# Self-limiting dot radius in size-controlled photoetching

A semiconductor dot that dissolves under light becomes smaller, and its lowest optical transition moves to higher energy. When that transition passes the photon energy, the dot stops absorbing and the etch stops. The photon energy therefore sets the final radius. This tutorial derives that radius, its response to a change in photon energy, and the correction from electron–hole attraction, and then applies the results to CdS under blue light.

## Premises and conventions

The dot is a sphere of radius $R$. Its bulk band gap is $E_g$, the photon energy is $h\nu$, and the excess photon energy is

$$\Delta = h\nu - E_g > 0 .$$

The electron has effective mass $m_c$ and the hole has effective mass $m_v$. Electron energy is counted upward from the conduction-band edge and hole energy downward from the valence-band edge, so both confinement energies are positive.

The derivation rests on these premises:

1. **Bands.** Both bands are parabolic and isotropic, and the gap and masses keep their bulk values in the dot.
2. **Walls.** The potential is constant inside the sphere and infinite outside, so each envelope function vanishes at $r=R$.
3. **Attraction.** The Coulomb energy of the pair is left out at first. It is restored in a later section.
4. **Absorption threshold.** Let $E_1(R)$ be the lowest energy at which a photon can create an electron–hole pair. The absorption cross-section $\sigma(R)$ at the chosen photon energy is positive and continuous in $R$ where $E_1(R)<h\nu$, and zero where $E_1(R)\ge h\nu$.
5. **Etching.** Dissolution requires absorbed photons. Each absorbed photon removes a mean volume $w>0$, the dot stays spherical, and $R$ is treated as a continuous variable.

Premise 4 includes enough broadening of the higher transitions to close the gaps between them. With infinitely sharp lines, $\sigma$ would vanish between two transitions, and a dot could stop there at a larger radius.

## Step 1: the lowest confined level

For a particle of mass $m$, write the envelope function as $\psi = [u(r)/r]\,Y_{lm}$, where $Y_{lm}$ is a spherical harmonic. The Schrödinger equation inside the sphere becomes

$$-\frac{\hbar^2}{2m}\left[u'' - \frac{l(l+1)}{r^2}u\right] = E\,u, \qquad u(0)=u(R)=0 .$$

For $l=0$ the solution that vanishes at the centre is $u\propto\sin(kr)$, with $E=\hbar^2k^2/(2m)$. The wall condition $\sin(kR)=0$ gives $k=n\pi/R$ with $n=1,2,\dots$ The lowest of these levels is

$$E_{\text{conf}}=\frac{\hbar^2\pi^2}{2mR^2}.$$

It remains to show that no level with $l>0$ lies lower. Multiply the radial equation by $u$, taken real, and integrate by parts. The boundary terms vanish, which leaves

$$E=\frac{\hbar^2}{2m}\,
\frac{\int_0^R\left[u'^2+l(l+1)u^2/r^2\right]dr}{\int_0^R u^2\,dr}.$$

The term with $l(l+1)$ is not negative. Expanding $u=\sum_n a_n\sin(n\pi r/R)$ gives

$$\int_0^R u'^2dr=\frac R2\sum_n\left(\frac{n\pi}{R}\right)^2a_n^2
\ge\left(\frac{\pi}{R}\right)^2\int_0^R u^2dr .$$

Every level therefore satisfies $E\ge\hbar^2\pi^2/(2mR^2)$, and the state with $l=0$, $n=1$ reaches this bound. It is the ground state.

## Step 2: the absorption edge of the dot

Creating a pair costs the bulk gap plus the confinement energies of both particles. With both in their ground states,

$$E_1(R)=E_g+\frac{\hbar^2\pi^2}{2m_cR^2}+\frac{\hbar^2\pi^2}{2m_vR^2}.$$

Define the reduced mass by

$$\frac1\mu=\frac1{m_c}+\frac1{m_v},\qquad \mu=\frac{m_cm_v}{m_c+m_v}.$$

The edge then takes the form

$$E_1(R)=E_g+\frac{A}{R^2},\qquad A=\frac{\pi^2\hbar^2}{2\mu}.$$

The two ground-state envelopes have the same shape, because the mass does not enter $\sin(\pi r/R)/r$. Their normalized overlap is 1. If the band-edge dipole matrix element is nonzero, this lowest transition is optically allowed, which is consistent with placing the threshold at $E_1$.

## Step 3: the stopping radius

The derivative $dE_1/dR=-2A/R^3$ is negative, so the edge rises steadily as the dot shrinks. It meets the photon energy at one radius $R_s$:

$$E_g+\frac{A}{R_s^2}=h\nu
\quad\Longrightarrow\quad R_s^2=\frac A\Delta .$$

Taking the positive root gives

$$\boxed{R_s=\frac{\pi\hbar}{\sqrt{2\mu(h\nu-E_g)}}}$$

Dots with $R>R_s$ absorb, and dots with $R\le R_s$ do not.

## Step 4: why the etch ends at this radius

Let $\Phi$ be the constant photon flux, in photons per area and time. The dot absorbs $\Phi\sigma(R)$ photons per unit time. Its volume changes at the rate $4\pi R^2\,dR/dt$, so premise 5 gives

$$4\pi R^2\frac{dR}{dt}=-w\,\Phi\,\sigma(R).$$

Start from a radius $R_0>R_s$. Separating variables gives the time needed to reach a smaller radius $R_1>R_s$:

$$t(R_1)=\int_{R_1}^{R_0}\frac{4\pi R^2}{w\,\Phi\,\sigma(R)}\,dR .$$

On the closed interval from $R_1$ to $R_0$ the cross-section is continuous and positive, so it has a positive minimum and the integral is finite. The dot thus passes every radius above $R_s$ in finite time. At $R_s$ the rate is zero, so the dot does not shrink further. Its radius tends to $R_s$, or reaches $R_s$ and stays there.

This has two consequences for a batch of dots:

- Dots that start above $R_s$ approach the same final radius, whatever their initial sizes.
- Dots that start below $R_s$ keep their initial radii.

Flux and removal volume set the duration of the etch. Neither enters $R_s$.

## Step 5: response to the photon energy

At fixed gap and masses, $R_s=\sqrt A\,\Delta^{-1/2}$. Taking the logarithm and differentiating, with $d\Delta=dE$ for a photon-energy change $dE$, gives

$$\boxed{\frac{dR_s}{R_s}=-\frac{dE}{2(h\nu-E_g)}}$$

The minus sign states that higher photon energy produces smaller dots. The size of the relative change is $|dE|/[2(h\nu-E_g)]$, to first order in $dE/\Delta$. A small excess energy makes the radius more sensitive to the source.

What a spread of full width $\delta E$ does to the batch depends on how the light is distributed:

- **Each dot sees one photon energy, but that energy differs from dot to dot.** The final radii then cover a range $\delta R$ with $\delta R/R_s=\delta E/(2\Delta)$ to first order.
- **Every dot sees the whole band.** A dot continues to etch while any part of the band is absorbed. The highest photon energy, $h\nu+\delta E/2$, therefore sets one common final radius. Relative to the radius for the band centre, it is shifted by $-\delta E/(4\Delta)$ to first order.

In the second case the bandwidth shifts the final size without broadening its distribution.

## Step 6: electron–hole attraction

The Coulomb energy can be estimated with the ground-state envelopes already found. Assume that a single relative dielectric constant $\varepsilon$ applies inside and outside the dot, so there are no image charges. The interaction is then $-e^2/(4\pi\varepsilon_0\varepsilon|\mathbf r_c-\mathbf r_v|)$, where $\mathbf r_c$ and $\mathbf r_v$ are the positions of electron and hole.

Let $x$ and $y$ be the distances of the two particles from the centre, divided by $R$. Each has the probability density $p(x)=2\sin^2(\pi x)$ on the interval from 0 to 1. For spherical charge densities, the shell theorem replaces the inverse separation by the inverse of the larger radius. The mean inverse separation is therefore $C/R$, with

$$C=\int_0^1\!\!\int_0^1\frac{p(x)p(y)}{\max(x,y)}\,dy\,dx
=2\int_0^1\frac{p(x)}{x}\left[\int_0^x p(y)\,dy\right]dx .$$

The second form uses the symmetry between $x$ and $y$. The inner integral is $x-\sin(2\pi x)/(2\pi)$. Inserting it, with $2\sin^2(\pi x)=1-\cos(2\pi x)$, gives

$$C=2-\frac1\pi\int_0^1\left[\frac{\sin(2\pi x)}{x}-\frac{\sin(4\pi x)}{2x}\right]dx
=2-\frac{\mathrm{Si}(2\pi)}{\pi}+\frac{\mathrm{Si}(4\pi)}{2\pi},$$

where $\mathrm{Si}(z)=\int_0^z(\sin t/t)\,dt$. Numerically, $C$ is 1.786.

To first order in the interaction, the edge becomes

$$E_1(R)=E_g+\frac A{R^2}-\frac BR,\qquad
B=\frac{Ce^2}{4\pi\varepsilon_0\varepsilon}.$$

Call the new stopping radius $R_C$. Setting $E_1(R_C)=h\nu$ and multiplying by $R_C^2$ gives $\Delta R_C^2+BR_C-A=0$. Now put $z=R_C/R_s$ and define

$$\beta=\frac{B}{\Delta R_s},$$

which is the Coulomb energy at $R_s$ divided by the excess photon energy. Since $A=\Delta R_s^2$, the condition reduces to $z^2+\beta z-1=0$. Its positive root is

$$\frac{R_C}{R_s}=\sqrt{1+\frac{\beta^2}{4}}-\frac\beta2 .$$

For small $\beta$ this is $1-\beta/2$ to first order. The simple formula for $R_s$ thus requires $\beta\ll1$. The attraction lowers the edge, so the dot absorbs down to a smaller radius.

The first-order energy is the expectation value of the interacting Hamiltonian in a trial state. By the variational theorem it is not below the true ground-state energy of that Hamiltonian. Every dot with $R>R_C$ therefore still absorbs under premise 4, and $R_C$ is an upper bound on the stopping radius of the interacting model.

The response to photon energy changes as well. Differentiating $\Delta=A/R_C^2-B/R_C$ and eliminating $A$ gives

$$\frac{dR_C}{R_C}=-\frac{dE}{2\Delta+B/R_C}.$$

For $B=0$ this returns the result of Step 5.

## Numerical illustration: CdS under blue light

Take CdS dots with an initial radius of 4 nm, illuminated at a vacuum wavelength of 450 nm. The bulk gap is 2.482 eV (compiled value, Abedi 2022), and the static dielectric constant is 8.42 (compiled value at 300 K, Rakita 2019). The isotropic effective masses are assumed model parameters: 0.2 free-electron masses for the electron and 0.7 for the hole. The radii below are therefore results of this model.

**Excess energy.** The photon energy $hc/\lambda$ is 2.755 eV, so $\Delta$ is 0.273 eV. The reduced mass is 0.156 free-electron masses.

**Initial state.** Without Coulomb energy, the edge of the initial dot lies at 2.633 eV. This is below the photon energy, so the etch starts.

**Stopping radius.** The boxed formula gives $R_s$ = 2.97 nm.

**Coulomb check.** The Coulomb energy at $R_s$ is 0.103 eV, which gives $\beta$ = 0.376. This exceeds one tenth, so the attraction is kept for this example. The corrected radius is $R_C$ = 2.47 nm, a reduction of 17.0 percent relative to $R_s$.

At what radius does the rising absorption edge reach the photon energy, with and without the electron–hole attraction? The plot shows $E_1(R)$ for both cases, with the gap fixed at 2.482 eV, the masses at 0.2 and 0.7 free-electron masses, the dielectric constant at 8.42, and the photon energy at its value for 450 nm. The attraction lowers the edge at every radius shown, so the crossing moves from $R_s$ = 2.97 nm to $R_C$ = 2.47 nm.

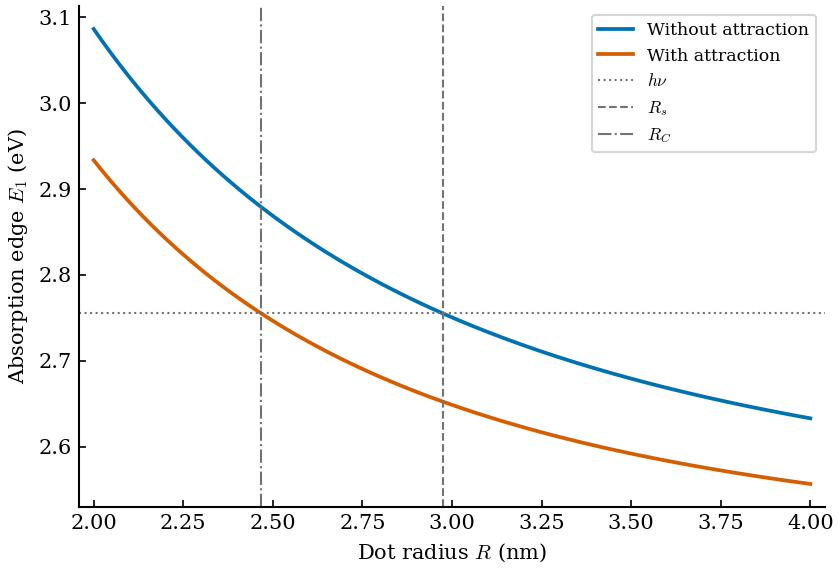

**Photon-energy spread.** Let the photon energy differ from dot to dot over a full width of 10 meV. The two versions of the model give:

| Quantity | Without Coulomb energy | With first-order Coulomb energy |
|---|---:|---:|
| Stopping radius (nm) | 2.97 | 2.47 |
| Relative radius spread (percent) | 1.83 | 1.49 |
| Radius spread (nm) | 0.0544 | 0.0368 |

If every dot instead sees the whole band, the spread vanishes and the upper band edge sets the common radius. Without Coulomb energy that radius is 2.95 nm.